Composition-coupled threshold for a finite pattern band on a binary target

1. The model and its conventions

Consider a model binary III–V target of the InP type, eroded by 500 eV Ar⁺ ions while the sample rotates. Let h(x, y, t) be the surface height measured from the mean, receding surface. Let φ(x, y, t) be the deviation of the surface fraction of one species from its steady value. Rotation is taken to be fast enough for the coefficients to be averages over azimuth, so the surface has no preferred in-plane direction. For small h and φ the model equations are

h_t = A φ − ν ∇²h − κ ∇⁴h
φ_t = −α φ + β ∇²h + D ∇²φ

Subscript t means a time derivative, and all six coefficients are positive constants. The term with ν amplifies height variations, and the term with κ smooths them. The composition relaxes at rate α and spreads with diffusivity D. At a crest ∇²h is negative, so β drives φ downward there. Through A, a negative φ lowers the crest. The loop through A and β therefore opposes the roughening by ν.

Measure length in units of ℓ = √(κ/ν) and time in units of τ = κ/ν². Write h = H u and φ = H w/(Aτ), where H is any fixed height. The equations become

u_t = w − ∇²u − ∇⁴u
w_t = −a w + b ∇²u + c ∇²w

with a = ακ/ν², b = Aβκ/ν³ and c = D/ν.

The premises on the parameters are a > 0, c > 1 and c > a. A wavenumber k is called unstable if some solution at that wavenumber grows without bound. With q = k², the result is as follows.

The unstable wavenumbers form a nonempty band separated from k = 0 exactly when

a < b < b*, where b* = (a + c)²/(4c).

As b rises to b*, the band shrinks to the point q* = (c − a)/(2c).

Both derivations use plane waves: u = U(t) exp(i k·r) and w = W(t) exp(i k·r). On such a wave ∇² gives −q and ∇⁴ gives q², so

U′ = (q − q²) U + W
W′ = −b q U − (a + c q) W

A prime means a derivative with respect to scaled time.

2. First derivation: growth rates and a quadratic

Step 1. Find the growth rates. Put U and W proportional to exp(σt). The rates σ are the eigenvalues of the matrix with rows (q − q², 1) and (−bq, −a − cq). They satisfy

σ² − Tσ + Δ = 0

The trace is

T = q − q² − a − cq = −[a + (c − 1)q + q²].

Since a > 0 and c > 1, T is negative for every q ≥ 0. The determinant is

Δ = −(q − q²)(a + cq) + bq = q P(q), with P(q) = c q² − (c − a) q + (b − a).

Step 2. Read stability from the sign of Δ.

• If Δ < 0, the product of the two rates is negative. They are real with opposite signs, and one of them gives growth.
• If Δ > 0, the rates are either real with the same sign or complex conjugates. Their sum T is negative, so both real parts are negative.
• If Δ = 0, the rates are 0 and T. They are distinct, so every solution is bounded.

Thus k is unstable exactly when q > 0 and P(q) < 0. At q = 0 the determinant vanishes, and that mode is bounded.

Step 3. Locate the interval where P is negative. P is a parabola opening upward, with discriminant

(c − a)² − 4c(b − a) = (c + a)² − 4cb = 4c(b* − b).

There are three cases.

• If b ≥ b*, the discriminant is zero or negative. P is nowhere negative, and no wavenumber is unstable.
• If a < b < b*, P has two distinct real roots. Their sum (c − a)/c and their product (b − a)/c are positive, so both roots are positive. The unstable band lies between them and is separated from zero.
• If b ≤ a, then P(0) = b − a ≤ 0. For b < a, P is negative from q = 0 up to its one positive root. For b = a, P = q[cq − (c − a)] is negative for 0 < q < (c − a)/c. In both situations the band reaches down to zero.

The middle case is the stated window. At b = b* the two roots merge at half their sum, q* = (c − a)/(2c). This completes the first derivation.

3. Second derivation: an oscillator and an energy bound

This route finds no growth rates. It turns each mode into a damped oscillator and asks whether its spring pulls back or pushes away.

Step 1. Eliminate the composition. Write g = q − q² and r = a + cq. Differentiate U′ = gU + W, insert W′ = −bqU − rW, and replace W by U′ − gU:

U″ = gU′ − bqU − r(U′ − gU)

Rearranged, this is

U″ + Γ U′ + K U = 0

with damping Γ = r − g = a + (c − 1)q + q² and stiffness K = bq − rg. The damping is positive because a > 0 and c > 1. The stiffness can be written as

K = q [b − B(q)], with B(q) = (1 − q)(a + cq).

The real and imaginary parts of U obey this same real equation, so U may be taken as real.

Step 2. Show that K ≥ 0 gives bounded motion. For K > 0 define E = ½U′² + ½KU². Then

E′ = U′(U″ + KU) = −Γ U′² ≤ 0.

E cannot rise above its initial value E₀. Hence |U| ≤ √(2E₀/K) and |U′| ≤ √(2E₀), and W = U′ − gU is bounded too. For K = 0 the equation gives U′ = U′(0) exp(−Γt), whose time integral is bounded. Again U and W stay bounded.

Step 3. Show that K < 0 gives unbounded motion. Start with U(0) = U₀ > 0 and U′(0) = 0, which means W(0) = −gU₀. Multiplying the oscillator equation by exp(Γt) and integrating from 0 to t gives

U′(t) = |K| ∫₀ᵗ exp[−Γ(t − s)] U(s) ds.

While U is positive, U′ is positive for t > 0, so U rises and cannot return to zero. Therefore U ≥ U₀ at all later times, and

U′(t) ≥ |K| U₀ [1 − exp(−Γt)]/Γ.

The right side tends to the positive constant |K|U₀/Γ, so U grows without bound. A wavenumber is thus unstable exactly when q > 0 and b < B(q).

Step 4. Find the band from the shape of B. Multiply by c to obtain a product of two factors with a fixed sum:

cB = (c − cq)(a + cq), with sum a + c.

A product equals the square of half the sum minus the square of half the difference. Half the difference is (c − a − 2cq)/2 = −c(q − q*), so

B(q) = b* − c (q − q*)².

The instability condition b < B(q) becomes

(q − q*)² < (b* − b)/c.

It has no solution for b ≥ b*. For b < b* it gives the interval

q* − √[(b* − b)/c] < q < q* + √[(b* − b)/c], restricted to q > 0.

The lower edge is positive exactly when b > b* − c q*² = B(0) = a. The window a < b < b* follows, and the interval closes on q* as b approaches b*. This completes the second derivation.

4. Back to laboratory quantities

Inserting the definitions of a, b and c turns the window into

αν < Aβ < (ακ + Dν)²/(4κD).

At the upper limit the wavenumber in physical units is

K*² = q*/ℓ² = ν/(2κ) − α/(2D).

The conditions c > 1 and c > a read D > ν and Dν > ακ.

For a worked example, take these assumed model parameters:

ν = 0.5 nm²/s
κ = 12.5 nm⁴/s
α = 0.008 s⁻¹
D = 1.0 nm²/s
A = 0.06 nm/s
β = 0.1 nm/s

Step 1. The units are ℓ = 5 nm and τ = 50 s. The scaled parameters are a = 0.400, b = 0.600 and c = 2.

Step 2. The upper limit is b* = 0.720. Since b lies between a and b*, the model has a finite band separated from zero.

Step 3. The band runs from q = 0.155 to q = 0.645. With wavelength λ = 2πℓ/√q, the growing wavelengths lie between 39.1 nm and 79.8 nm.

Step 4. At q* = 0.400 the wavelength is 49.7 nm. The larger root of the quadratic for σ gives a growth time τ/σ of 1050 s at this wavelength.

Step 5. Hold all parameters except β fixed. The window is then 0.0667 nm/s < β < 0.120 nm/s. At or above the upper value no wavelength grows. At or below the lower value arbitrarily long wavelengths grow.

Step 5 is illustrated by the plot of the value of β below which a wave of given q = k² grows, with ν = 0.5 nm²/s, κ = 12.5 nm⁴/s, α = 0.008 s⁻¹, D = 1.0 nm²/s and A = 0.06 nm/s held fixed. For a chosen β, the unstable band is the part of its horizontal line that lies under the curve. The line of the worked example cuts the curve twice at positive q, the upper limit only touches its top, and at the lower limit the band reaches down to q = 0.

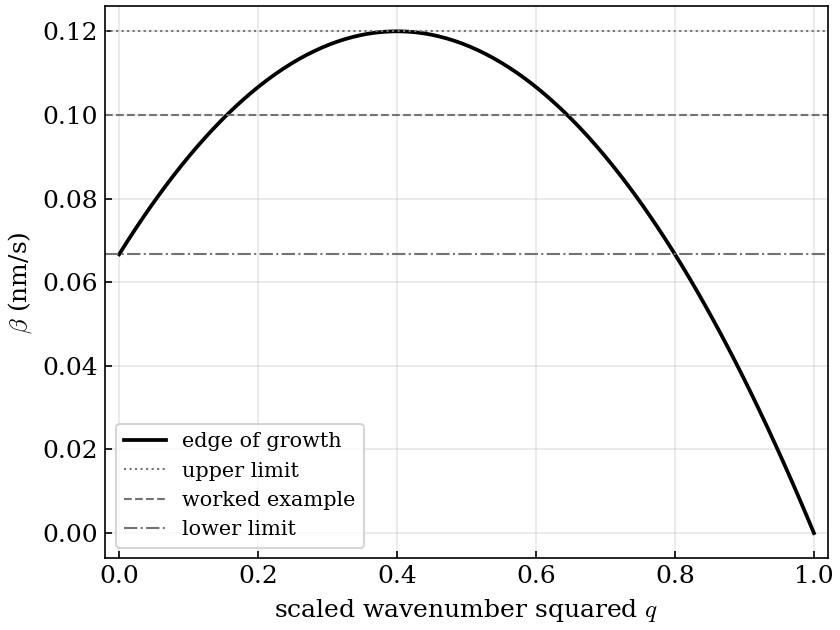

These numbers belong to the model with its assumed coefficients.

The width of the band in q is 2√[(b* − b)/c], so approaching the upper limit from below narrows the range of growing spacings. The growth rate depends on |k| and not on direction, so the unstable wavevectors fill a ring in the plane. The linear equations allow any sum of waves from this ring, including one wave (ripples) or three waves of equal wavenumber and amplitude, at 60° between their lines and with crests meeting at a common point (a hexagonal dot pattern). The coefficients together set the band of growing spacings, and the linear growth rate favours no direction within it.

5. What each route assumes

Both routes assume small variations of height and composition, constant coefficients, a laterally uniform target and in-plane isotropy. They treat one plane wave at a time. Both use a > 0 and c > 1 to exclude growing oscillations, and c > a to place q* at a positive value.

The first route assumes the exponential form of the modes and uses the eigenvalues of a two-by-two matrix. The negative trace makes the sign of the determinant decide stability. The roots of a quadratic then give the band.

The second route assumes that U can be differentiated twice in time, which the linear mode equations ensure. It uses positive damping, an energy that cannot increase when the stiffness is positive, and a growing lower bound when the stiffness is negative. The product identity then gives the band without solving for a growth rate.